# Polar Kerr angle and Hall response of a one-band chiral superconductor

Linearly polarised light reflected at normal incidence returns with its polarisation turned by the polar Kerr angle $\theta_K$. We first relate $\theta_K$ to the optical Hall conductivity and find the symmetries that forbid it. We then prove that this conductivity vanishes in a clean single band, even for chiral pairing, and calculate the term that impurities produce at order $n_iU^3$ in a chiral p-wave band.

## 1. Premises and conventions

**Optics.** Units are SI, and fields vary as $e^{-i\omega t}$ with $\omega>0$. A nonmagnetic sample fills $z>0$, and light arrives from vacuum along $+z$. The sample is a stack of identical, uncoupled layers parallel to the $xy$ plane, with spacing $d$ and a real background permittivity $\varepsilon_b$. Its response is taken to be local, so the conductivity is evaluated at wave vector $\mathbf q=0$. The bulk conductivity is $\sigma=\sigma^{2D}/d$, where $\sigma^{2D}$ belongs to one layer. With $j_\alpha=\sum_\beta\sigma_{\alpha\beta}E_\beta$, the Hall conductivity is the antisymmetric part

$$\sigma_H=\tfrac12(\sigma_{xy}-\sigma_{yx}).$$

Angles are counted from the $x$ axis towards the $y$ axis, for the incident and the reflected wave alike.

**Electrons.** The electron charge is $-e$, and we set $\hbar=1$ until Section 7. Each layer has one spin-degenerate band with energy $\xi_{\mathbf k}=\xi_{-\mathbf k}$, measured from the Fermi level, and velocity $\mathbf v=\nabla_{\mathbf k}\xi_{\mathbf k}$. In terms of the Nambu spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},\,c^\dagger_{-\mathbf k\downarrow})^T$, the mean-field Hamiltonian is, up to a constant,

$$H=\sum_{\mathbf k}\Psi^\dagger_{\mathbf k}H_{\mathbf k}\Psi_{\mathbf k},\qquad H_{\mathbf k}=\begin{pmatrix}\xi_{\mathbf k}&\Delta_{\mathbf k}\\ \Delta^*_{\mathbf k}&-\xi_{\mathbf k}\end{pmatrix}.\tag{1}$$

$H_{\mathbf k}$ is the Bogoliubov–de Gennes (BdG) matrix. The spinor covers both spins once, so traces need no further spin factor. We write $\tau_1,\tau_2,\tau_3$ for the Pauli matrices in Nambu space and $\tau_0$ for the unit matrix. The gap function is held at its uniform equilibrium value: it does not respond to the light or to the impurities.

**Chiral p-wave state.** With $\phi$ the polar angle of $\mathbf k$, $\Delta>0$ and chirality $\chi=\pm1$, we take $\Delta_{\mathbf k}=\Delta e^{i\chi\phi}$ on an isotropic band. Then

$$H_{\mathbf k}=\xi_{\mathbf k}\tau_3+\Delta(\tau_1\cos\phi-\chi\,\tau_2\sin\phi).\tag{2}$$

## 2. The Kerr angle

A rotation about $z$ multiplies $\Delta e^{i\chi\phi}$ by a constant phase. A global gauge transformation removes that phase, so the conductivity tensor is rotationally invariant: $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{xy}=-\sigma_{yx}=\sigma_H$. Its eigenvectors are the circular polarisations $\mathbf e_\pm=(1,\pm i)/\sqrt2$, with eigenvalues $\sigma_{xx}\pm i\sigma_H$.

Inside the sample, Maxwell's equations give

$$\partial_z^2\mathbf E+\frac{\omega^2}{c^2}\Big(\varepsilon_b+\frac{i\sigma}{\varepsilon_0\omega}\Big)\mathbf E=0 .$$

Each circular component therefore propagates as $e^{in_\pm\omega z/c}$, with

$$n_\pm^2=n^2\mp\gamma,\qquad n^2=\varepsilon_b+\frac{i\sigma_{xx}}{\varepsilon_0\omega},\qquad \gamma=\frac{\sigma_H}{\varepsilon_0\omega}.\tag{3}$$

We choose the roots that decay into the sample, or that travel into it when they are real. Continuity of the tangential electric and magnetic fields at $z=0$ requires $1-r_\pm=n_\pm(1+r_\pm)$ for the reflection amplitudes, so

$$r_\pm=\frac{1-n_\pm}{1+n_\pm}.$$

An incident field along $x$ is proportional to $\mathbf e_++\mathbf e_-$. The reflected field is proportional to $r_+\mathbf e_++r_-\mathbf e_-$, and the ratio of its components is

$$\Phi\equiv\frac{E_y}{E_x}=i\,\frac{r_+-r_-}{r_++r_-}.\tag{4}$$

Now expand to first order in $\gamma$, with $n^2\neq0,1$. Equation (3) gives $n_\pm=n\mp\gamma/2n$. Since $dr/dn=-2/(1+n)^2$,

$$r_+-r_-=\frac{2\gamma}{n(1+n)^2},\qquad r_++r_-=\frac{2(1-n)}{1+n},$$

and hence

$$\Phi=-\frac{i\gamma}{n(n^2-1)}.\tag{5}$$

The polarisation ellipse of a field proportional to $(1,\Phi)$ has a major axis at the angle $\theta_K$ and an ellipticity angle $\eta_K$, given by

$$\tan2\theta_K=\frac{2\,\mathrm{Re}\,\Phi}{1-|\Phi|^2},\qquad \sin2\eta_K=\frac{2\,\mathrm{Im}\,\Phi}{1+|\Phi|^2}.$$

To first order, $\Phi=\theta_K+i\eta_K$. The real part of (5) is then

$$\boxed{\theta_K=\frac{1}{\varepsilon_0\omega}\,\mathrm{Im}\,\frac{\sigma_H}{n(n^2-1)}}\tag{6}$$

In Gaussian units $1/\varepsilon_0$ is replaced by $4\pi$, which gives $\theta_K=(4\pi/\omega)\,\mathrm{Im}\{\sigma_{xy}/[n(n^2-1)]\}$.

## 3. Symmetries that forbid the effect

**Time reversal.** By Onsager reciprocity, $\sigma_{\alpha\beta}(\omega)$ in an equilibrium state equals $\sigma_{\beta\alpha}(\omega)$ in the time-reversed state. If the two states coincide up to a global phase, the tensor is symmetric and $\sigma_H=0$.

**Vertical mirrors.** A mirror plane containing the $z$ axis acts on in-plane vectors as an orthogonal $2\times2$ matrix $P$ with $\det P=-1$. It sends $\sigma$ to $P\sigma P^T$, which multiplies the antisymmetric part by $\det P$. If the mirror is a symmetry, again up to a global phase, then $\sigma_H=-\sigma_H=0$.

A nonzero angle (6) thus requires that time reversal and every vertical mirror be broken. Time reversal conjugates the gap function, and a mirror at the angle $\phi_0$ sends $\phi$ to $2\phi_0-\phi$. Up to a constant phase, each turns $e^{i\chi\phi}$ into $e^{-i\chi\phi}$. The chiral state therefore meets both conditions, and its $\sigma_H$ is odd in $\chi$. The next section shows that these necessary conditions are not sufficient.

## 4. The clean band has no Hall response

### Current operator

This section holds for any even dispersion, any gap function and any temperature. A uniform vector potential $\mathbf A$ enters (1) through $\xi_{\mathbf k}\to\xi_{\mathbf k+e\mathbf A}$. The upper diagonal entry of $H_{\mathbf k}$ becomes $\xi_{\mathbf k+e\mathbf A}$, and the lower one becomes $-\xi_{-\mathbf k+e\mathbf A}=-\xi_{\mathbf k-e\mathbf A}$. To first order both change by the same amount, $e\,\mathbf v\cdot\mathbf A$. The perturbation is therefore $-\mathbf J\cdot\mathbf A$, with

$$J_\alpha=-e\sum_{\mathbf k}\Psi^\dagger_{\mathbf k}\,v_\alpha(\mathbf k)\,\tau_0\,\Psi_{\mathbf k}.\tag{7}$$

The current vertex is a number times the unit matrix.

For a layer of area $S$, linear response gives the sheet current $j_\alpha=-\sum_\beta(D_{\alpha\beta}+\Pi_{\alpha\beta})A_\beta$. With $\mathbf E=i\omega\mathbf A$, this is the Kubo formula

$$\sigma^{2D}_{\alpha\beta}=\frac{i}{\omega}\big[D_{\alpha\beta}+\Pi_{\alpha\beta}(\omega)\big],\tag{8}$$

$$D_{\alpha\beta}=\frac{e^2}{S}\sum_{\mathbf k,\,\mathrm{spin}}\frac{\partial^2\xi_{\mathbf k}}{\partial k_\alpha\partial k_\beta}\langle c^\dagger_{\mathbf k}c_{\mathbf k}\rangle,\qquad \Pi_{\alpha\beta}=-\frac{i}{S}\int_0^\infty dt\,e^{i(\omega+i0)t}\langle[J_\alpha(t),J_\beta(0)]\rangle .$$

The diamagnetic tensor $D$ is symmetric whatever the occupation numbers are. A Hall response must come from $\Pi$.

### The vanishing theorem

Fermion bilinears obey $[\Psi^\dagger X\Psi,\Psi^\dagger Y\Psi]=\Psi^\dagger[X,Y]\Psi$. In the clean system $H$ and $J_\alpha$ are both diagonal in $\mathbf k$, and

$$[v_\alpha\tau_0,H_{\mathbf k}]=0,\qquad [v_\alpha\tau_0,v_\beta\tau_0]=0 .$$

The first relation makes $J_\alpha$ a constant of the motion. The second then gives $[J_\alpha(t),J_\beta(0)]=[J_\alpha,J_\beta]=0$. Hence $\Pi_{\alpha\beta}=0$, and

$$\boxed{\sigma^{2D}_{\alpha\beta}=\frac{iD_{\alpha\beta}}{\omega},\qquad \sigma_H(\omega,\mathbf q=0)=0}\tag{9}$$

By (6), a clean one-band chiral state has $\theta_K=0$. The proof used a single band and translation invariance, so we now relax each premise in turn.

### Several bands

Write $\Pi$ in its Matsubara form. The fermionic frequencies are $\omega_n$, the bosonic frequency is $\Omega>0$, and a prime marks a quantity taken at $\omega_n'=\omega_n+\Omega$. With $G=(i\omega_n-H_{\mathbf k})^{-1}$ and $\int_{\mathbf k}=\int d^2k/(2\pi)^2$,

$$\Pi_{\alpha\beta}(i\Omega)=e^2k_BT\sum_{\omega_n}\int_{\mathbf k}\mathrm{Tr}\,[v_\alpha G'v_\beta G].\tag{10}$$

The retarded function follows from $i\Omega\to\omega+i0$.

Let the normal state be described by a real symmetric orbital matrix $h(\mathbf k)$, even in $\mathbf k$ and the same for both spins. A real orthogonal transformation diagonalises it in both Nambu blocks and turns the vertex $\partial h/\partial k_\alpha$ into a real symmetric matrix $V_\alpha^{ab}$, where $a,b$ label bands. If the gap is diagonal in this basis, $G$ splits into one block $G_a$ per band, and the trace in (10) becomes

$$\sum_{a,b}V_\alpha^{ab}V_\beta^{ba}\,\mathrm{Tr}\,[G_b'G_a].$$

This is symmetric in $\alpha,\beta$, because $V^{ab}=V^{ba}$. A clean system of this class therefore needs interband pairing to have $\sigma_H\ne0$. In a single band, we give up translation invariance instead.

## 5. Skew scattering in the chiral p-wave band

### Model

Add point impurities with potential $U\delta(\mathbf r-\mathbf r_j)$, placed independently at random with density $n_i$ per unit area. They couple to the density, so their Nambu vertex is $U\tau_3$. We work to first order in $n_i$.

The band is parabolic, with mass $m$, Fermi energy $E_F$ and density of states $N_0=m/2\pi$ per spin. We treat $E_F$ as large compared with $\Delta$ and $\omega$ by using the wide-band model

$$\int_{\mathbf k}\to N_0\int_{-\infty}^{\infty}d\xi\int_0^{2\pi}\frac{d\phi}{2\pi},\qquad \mathbf v=v_F(\cos\phi,\sin\phi),$$

in which the $\xi$ integral is taken between symmetric limits. Since $H_{\mathbf k}^2=(\xi^2+\Delta^2)\tau_0$, the clean Green function is

$$G_{\mathbf k}=-\frac{i\omega_n\tau_0+H_{\mathbf k}}{\xi^2+R^2},\qquad R=\sqrt{\omega_n^2+\Delta^2}.\tag{11}$$

### Scattering matrix of one impurity

In the momentum integral of (11), the $\xi\tau_3$ term is odd in $\xi$ and the gap terms average to zero over $\phi$. Using $\int d\xi/(\xi^2+R^2)=\pi/R$, we find

$$\int_{\mathbf k}G_{\mathbf k}=g\,\tau_0,\qquad g=-\frac{i\pi N_0\,\omega_n}{R}.\tag{12}$$

Repeated scattering from one impurity is summed by $\hat t=U\tau_3+Ug\,\tau_3\hat t$. Its solution is

$$\hat t=t_3\tau_3+t_0\tau_0,\qquad t_3=\frac{U}{1-U^2g^2},\qquad t_0=\frac{U^2g}{1-U^2g^2}.\tag{13}$$

### The term that can be antisymmetric

With one impurity at $\mathbf r_j$, the Green function is

$$G_{\mathbf k\mathbf p}=G_{\mathbf k}\delta_{\mathbf k\mathbf p}+\frac1S\,e^{-i(\mathbf k-\mathbf p)\cdot\mathbf r_j}\,G_{\mathbf k}\,\hat t\,G_{\mathbf p}.$$

To first order in $n_i$, the $n_iS$ impurities contribute additively to the current loop (10). If $\hat t$ stands in just one of the two lines, the other line forces $\mathbf p=\mathbf k$. Such a term carries the factor $v_\alpha(\mathbf k)v_\beta(\mathbf k)$ and is symmetric.

If $\hat t$ stands in both lines, the position phases cancel and the two velocities belong to independent momenta. Cyclic permutation under the trace gives this vertex term as

$$\Pi^{V}_{\alpha\beta}=e^2n_i\,k_BT\sum_{\omega_n}\mathrm{Tr}\,[\Lambda_\alpha\,\hat t'\,\Lambda_\beta\,\hat t],\qquad \Lambda_\alpha=\int_{\mathbf k}v_\alpha\,G_{\mathbf k}G'_{\mathbf k}.\tag{14}$$

The same $\Lambda$ serves at both vertices because $G_{\mathbf k}$ and $G'_{\mathbf k}$ commute.

### Vertex integrals

The resolvent identity $GG'=(G-G')/i\Omega$ reduces $\Lambda_\alpha$ to integrals over a single Green function. The factor $\cos\phi$ or $\sin\phi$ in the velocity selects one component of the gap in (2), with angular average $1/2$:

$$\int_{\mathbf k}v_xG_{\mathbf k}=-\frac{\pi N_0v_F\Delta}{2R}\,\tau_1,\qquad \int_{\mathbf k}v_yG_{\mathbf k}=\chi\,\frac{\pi N_0v_F\Delta}{2R}\,\tau_2 .$$

It follows that

$$\Lambda_x=\lambda\tau_1,\qquad \Lambda_y=-\chi\lambda\tau_2,\qquad \lambda=\frac{i\pi N_0v_F\Delta}{2\Omega}\Big(\frac1R-\frac1{R'}\Big).\tag{15}$$

Unlike the bare vertices, $\Lambda_x$ and $\Lambda_y$ do not commute.

### Nambu trace

Insert (13) into $\mathrm{Tr}\,[\tau_1\hat t'\tau_2\hat t]$. The terms $t_3't_3$ and $t_0't_0$ multiply $\mathrm{Tr}\,\tau_1\tau_2=0$. The mixed terms survive, because $\mathrm{Tr}\,\tau_1\tau_2\tau_3=2i=-\mathrm{Tr}\,\tau_1\tau_3\tau_2$. Thus

$$\mathrm{Tr}\,[\Lambda_x\hat t'\Lambda_y\hat t]=-2i\chi\lambda^2(t_0't_3-t_3't_0)=-\frac{2i\chi\lambda^2\,U^3(g'-g)}{(1-U^2g^2)(1-U^2g'^2)}.\tag{16}$$

Exchanging $x$ and $y$ reverses the sign, so this term is a pure Hall response, which we call $\Pi_H$.

Equation (16) has no term of order $U^2$: the Born approximation gives no Hall effect at first order in $n_i$. The leading term is of order $n_iU^3$. It is the interference of the first-order amplitude $U\tau_3$ in one line with the second-order amplitude $U^2g\tau_0$ in the other, and this is what we mean by skew scattering.

We keep this order and define the dimensionless strength $u=\pi N_0U$. Inserting (12) and (15) into (16) gives

$$\Pi_H(i\Omega)=\chi\,\frac{e^2n_iv_F^2u^3\Delta^2}{2\Omega^2}\;k_BT\sum_{\omega_n}\Big(\frac1R-\frac1{R'}\Big)^2\Big(\frac{\omega_n'}{R'}-\frac{\omega_n}{R}\Big).\tag{17}$$

## 6. The frequency integral at zero temperature

At $T=0$ the sum $k_BT\sum_{\omega_n}$ becomes $\int d\omega_n/2\pi$. Put $s=\omega_n/\Delta$, $w=\Omega/\Delta$, $s'=s+w$, $\rho=\sqrt{1+s^2}$ and $\rho'=\sqrt{1+s'^2}$. Then

$$\Pi_H=\chi\,\frac{e^2n_iv_F^2u^3\Delta}{2\Omega^2}\,F(w),\qquad F=\int_{-\infty}^{\infty}\frac{ds}{2\pi}\Big(\frac1\rho-\frac1{\rho'}\Big)^2\Big(\frac{s'}{\rho'}-\frac s\rho\Big).\tag{18}$$

Multiplied out, the integrand is

$$\frac{s'}{\rho'^3}-\frac{s}{\rho^3}+\frac{s'+2s}{\rho'\rho^2}-\frac{s+2s'}{\rho\rho'^2}.$$

Each term is absolutely integrable. The first is odd in $s'$ and the second is odd in $s$, so both integrate to zero. The substitution $s\to-s'$, $s'\to-s$ turns the fourth term, with its sign, into the third. Therefore

$$F=\frac1\pi\int_{-\infty}^{\infty}\frac{ds'}{\sqrt{1+s'^2}}\;\frac{3s'-2w}{1+(s'-w)^2}.$$

The rational factor has the partial fractions

$$\frac{3s'-2w}{1+(s'-w)^2}=\frac12\left[\frac{3-iw}{s'-i(1-iw)}+\frac{3+iw}{s'+i(1+iw)}\right].$$

For each fraction, close the contour in the half plane that has no pole. It wraps around the branch cut of the square root at $s'=\mp i\cosh\zeta$, and for $\mathrm{Re}\,b>0$ this gives

$$\int_{-\infty}^{\infty}\frac{ds'}{\sqrt{1+s'^2}\,(s'\mp ib)}=\pm2i\,L(b),\qquad L(b)=\int_0^\infty\frac{d\zeta}{\cosh\zeta+b}.$$

Hence

$$F=\frac i\pi\big[(3-iw)L(1-iw)-(3+iw)L(1+iw)\big].\tag{19}$$

The function $L(b)$ is analytic away from the half line $b\le-1$. The substitution $e^\zeta$ for $\zeta$ makes its integrand rational, with the results

$$L(b)=\frac{\arccos b}{\sqrt{1-b^2}}\quad(-1<b<1),\qquad L(b)=\frac{\operatorname{arcosh}b}{\sqrt{b^2-1}}\quad(b>1).$$

Continuing through the lower half plane to the cut, we get

$$L(-b-i0)=\frac{i\pi-\operatorname{arcosh}b}{\sqrt{b^2-1}}\quad(b>1).\tag{20}$$

## 7. The Hall conductivity at real frequency

Restore $\hbar$ and define $\nu=\hbar\omega/\Delta$ and $\ell=\hbar v_F/\Delta$. The density of states is now $N_0=m/2\pi\hbar^2$. The continuation $iw\to\nu+i0$ sends $\Omega^2$ to $-\omega^2$ and $F$ to $if(\nu)$, where

$$f(\nu)=\frac1\pi\big[(3-\nu)L(1-\nu-i0)-(3+\nu)L(1+\nu)\big].$$

Equation (8) gives $\sigma_H^{2D}=i\Pi_H/\omega$. The two factors of $i$ cancel the sign from $\Omega^2$, leaving

$$\boxed{\sigma_H^{2D}(\omega)=\chi\,\frac{e^2}{\hbar}\,n_i\ell^2u^3\,\frac{f(\nu)}{2\nu^3}}\tag{21}$$

This is the term of order $n_iU^3$ in the wide-band model, at $T=0$ and $\mathbf q=0$, with a fixed gap. It is odd in $\chi$, as Section 3 requires, and it vanishes for $n_i=0$, as Section 4 requires. It is also odd in $U$.

**Below the pair-breaking threshold, $0<\nu<2$.** Both arguments of $L$ exceed $-1$, so $\sigma_H$ is real. Expanding the integrand of (18) for small $w$ gives

$$F\to\frac{w^3}{2\pi}\int_{-\infty}^{\infty}\frac{s^2\,ds}{(1+s^2)^{9/2}}=\frac{8w^3}{105\pi}.$$

Thus $f\to8\nu^3/105\pi$, and (21) has a finite limit as $\omega\to0$.

**Above the threshold, $\nu>2$.** Equation (20) with $b=\nu-1$ gives

$$\mathrm{Re}f=\frac1\pi\left[\frac{(\nu-3)\operatorname{arcosh}(\nu-1)}{\sqrt{\nu(\nu-2)}}-\frac{(\nu+3)\operatorname{arcosh}(\nu+1)}{\sqrt{\nu(\nu+2)}}\right],\qquad \mathrm{Im}f=\frac{3-\nu}{\sqrt{\nu(\nu-2)}}.\tag{22}$$

The power absorbed from $\mathbf e_\pm$ is proportional to $\mathrm{Re}\,\sigma_{xx}\mp\mathrm{Im}\,\sigma_H$. At this order the two circular polarisations are therefore absorbed differently above $\hbar\omega=2\Delta$, and the difference changes sign at $\hbar\omega=3\Delta$. For $\nu\to\infty$ we have $f\to-i$, so $\sigma_H$ becomes imaginary and falls as $\omega^{-3}$.

## 8. Numerical illustration

All material parameters here are assumed, and the results belong to this model. We take a stack with the assumed chirality $\chi$ = 1 and the following assumed values.

| Parameter | Assumed value |
|---|---|
| Band mass $m/m_e$ | 2 |
| Fermi energy $E_F$ | 1 eV |
| Gap $\Delta$ | 1 meV |
| Layer spacing $d$ | 1 nm |
| Background permittivity $\varepsilon_b$ | 10 |
| Impurity density per layer $n_i$ | 10¹² cm⁻² |
| Repulsive impurity strength $u$ | 0.1 |

The light has photon energy $\hbar\omega$ = 6 meV, so $\nu$ = 6.0 and $\hbar\omega/E_F$ = 0.0060. The Fermi velocity $v_F=\sqrt{2E_F/m}$ is 4.19 × 10⁵ m/s, which gives $\ell$ = 276 nm and $n_i\ell^2u^3$ = 0.762.

**Hall conductivity.** Equation (22) gives $\mathrm{Re}f$ = −0.642 and $\mathrm{Im}f$ = −0.612. By (21), the sheet Hall conductivity in units of $e^2/\hbar$ has real part −0.00113 and imaginary part −0.00108. After division by $d$, the quantity $\gamma$ of (3) has real part −3.42 and imaginary part −3.26.

**Refractive index.** Because $\sigma_H$ is already of first order in $n_i$, the index in (6) is to be taken from the clean result (9). For a parabolic band $D_{xx}=n_ee^2/m$, with sheet density $n_e=mE_F/\pi\hbar^2$. Therefore

$$n^2=\varepsilon_b-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{n_ee^2}{\varepsilon_0md}.$$

Here $\hbar\omega_p$ = 2.40 eV, and $n^2$ is negative. We write $n=i\kappa$, with $\kappa$ = 400.

**Kerr angle.** With $n(n^2-1)=-i\kappa(\kappa^2+1)$, equation (5) becomes

$$\theta_K+i\eta_K=\frac{\gamma}{\kappa(\kappa^2+1)}.$$

For imaginary $n$, the rotation is thus set by $\mathrm{Re}\,\sigma_H$ and the ellipticity by $\mathrm{Im}\,\sigma_H$. The model gives

$\theta_K$ = **−53.4 nrad** and $\eta_K$ = −50.9 nrad.

The negative angle means that the polarisation turns from $x$ towards $-y$. Reversing the chirality or the sign of the impurity potential reverses the rotation, and the same stack without impurities has $\theta_K=0$.

The rotation $\theta_K$ is compared with the ellipticity $\eta_K$ in the figure, for photon energies from just above the pair-breaking threshold, with $\Delta$ = 1 meV and the other parameters as in the table. The rotation stays negative and falls steadily in magnitude, whereas the ellipticity follows $\mathrm{Im}\,\sigma_H$ and changes sign at $\hbar\omega=3\Delta$. The steep rise of $\eta_K$ towards the left edge comes from the inverse-square-root divergence of $\mathrm{Im}f$ in (22) at $\hbar\omega=2\Delta$, which lies just outside the plotted range.

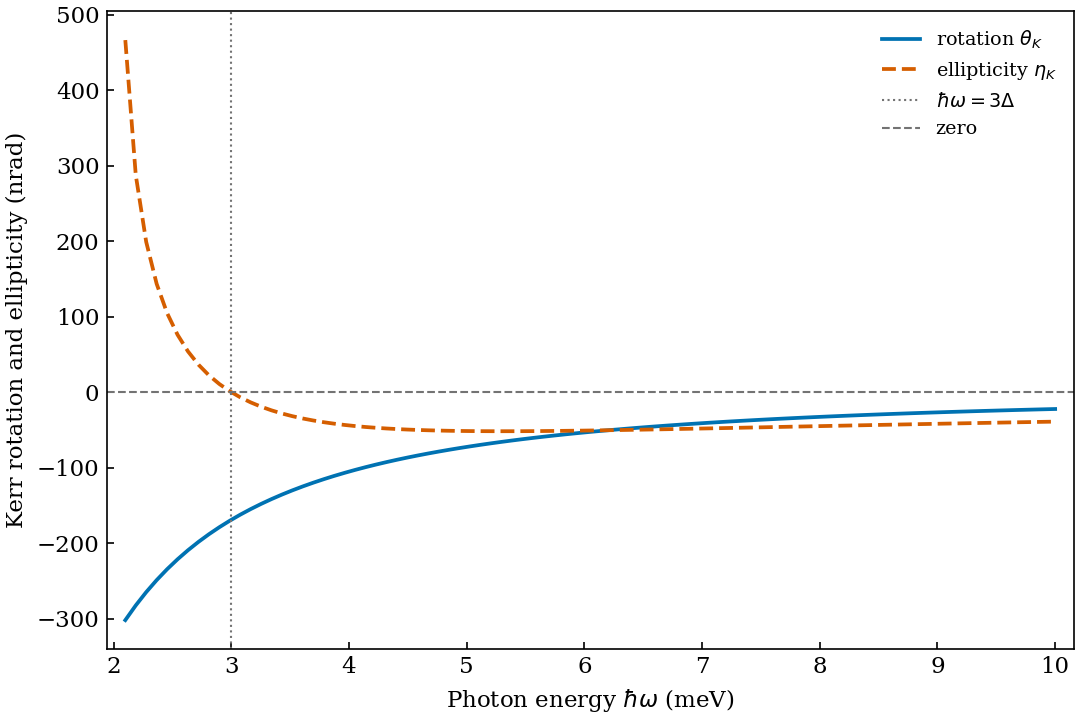

